Follow the highest occupied level while SP2 purification turns a scaled Hamiltonian into a density matrix. The scaling reverses the energy order, so this level starts at the lower edge $h$ of the occupied band; the lowest empty level starts at $l$, the top of the empty band.

Each matrix product applies one of two maps to every eigenvalue: $x\to x^2$, which lowers it, or $x\to 2x-x^2$, which raises it. Both increase monotonically on $[0,1]$, so our level can travel far without ever changing places with an empty one.

The choice of map depends on the gap midpoint $m=(h+l)/2$. Since $h^2-l^2=2m(h-l)$, squaring multiplies the gap by $2m$; the other map multiplies it by $2(1-m)$. Squaring when $m\ge 0.5$, and raising otherwise, gives

$$\text{growth factor}=1+2\,|m-0.5| .$$

The distance of a black dot from the dashed line therefore sets how much the next product widens the gap.

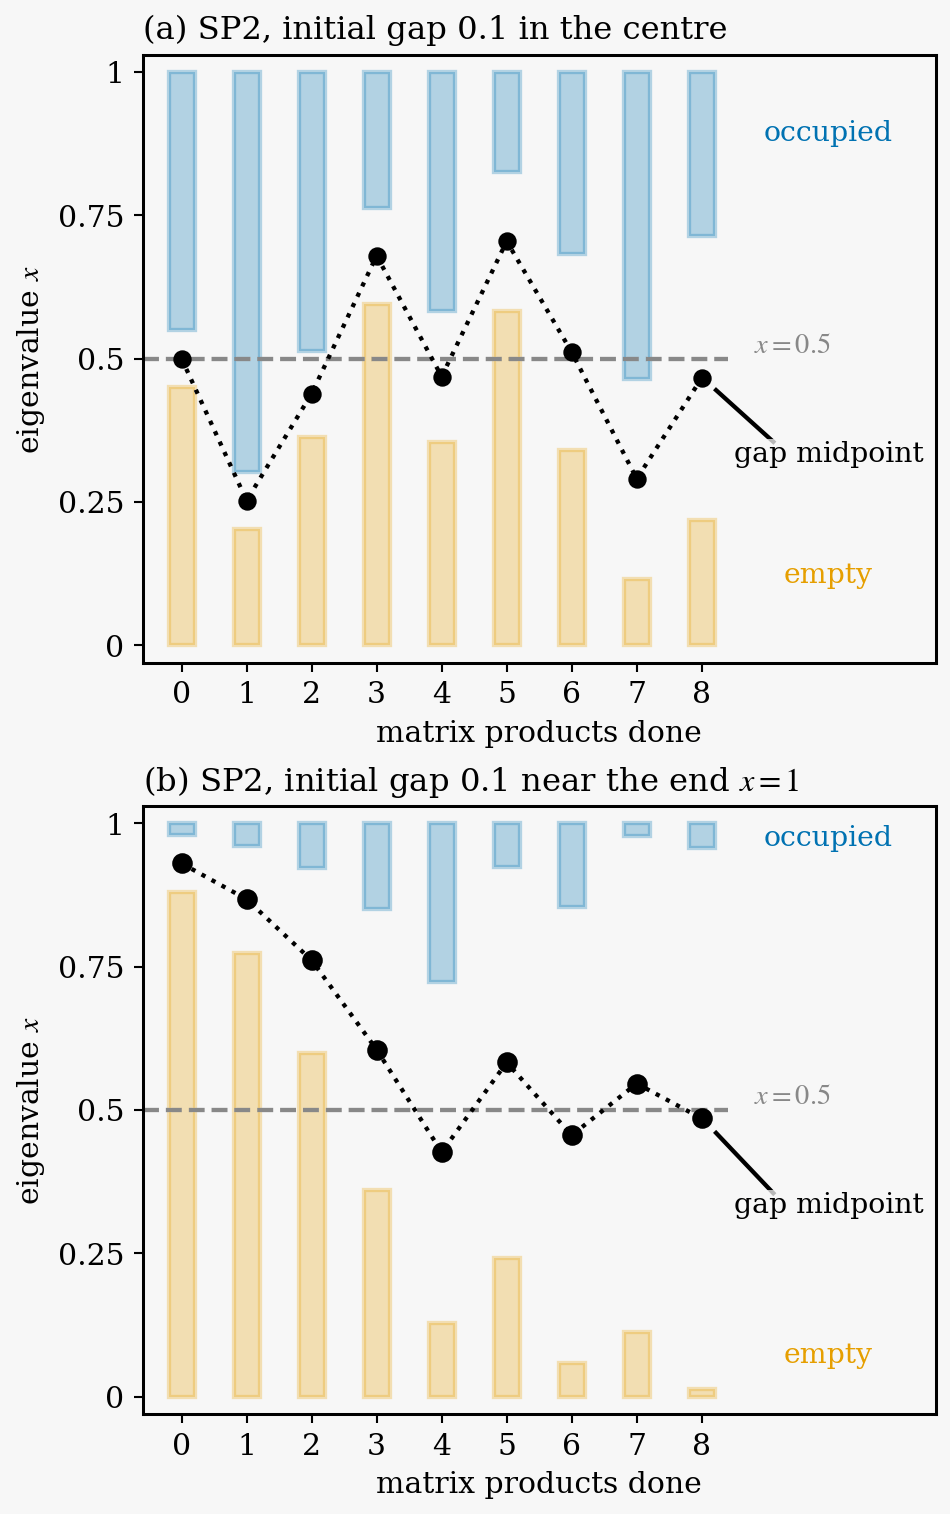

In (a), the first dot lies on the line. Squaring carries our level down to about 0.30, deep in the lower half, and the gap gains nothing. But the midpoint has moved to about 0.25, so the next product widens the gap by a factor of 1.5. The first product bought displacement; the second turns it into growth. Later our level dips below the line once more: the dot just before that dip shows why squaring was chosen, and how little it widened the gap.

In (b), the first four dots all lie above the line, so four squarings follow in a row. Multiply twice their heights together: the gap grows almost sixfold, against about 2.3-fold in (a).

From there the dots in (b) hug the line for another reason. With a gap $d$, the midpoint cannot be farther than $(1-d)/2$ from 0.5. Growth gives way to polishing: the maps alternate, each squaring the error at one band edge while at most doubling the other. Our level still moves up and down, but now on its way to 1.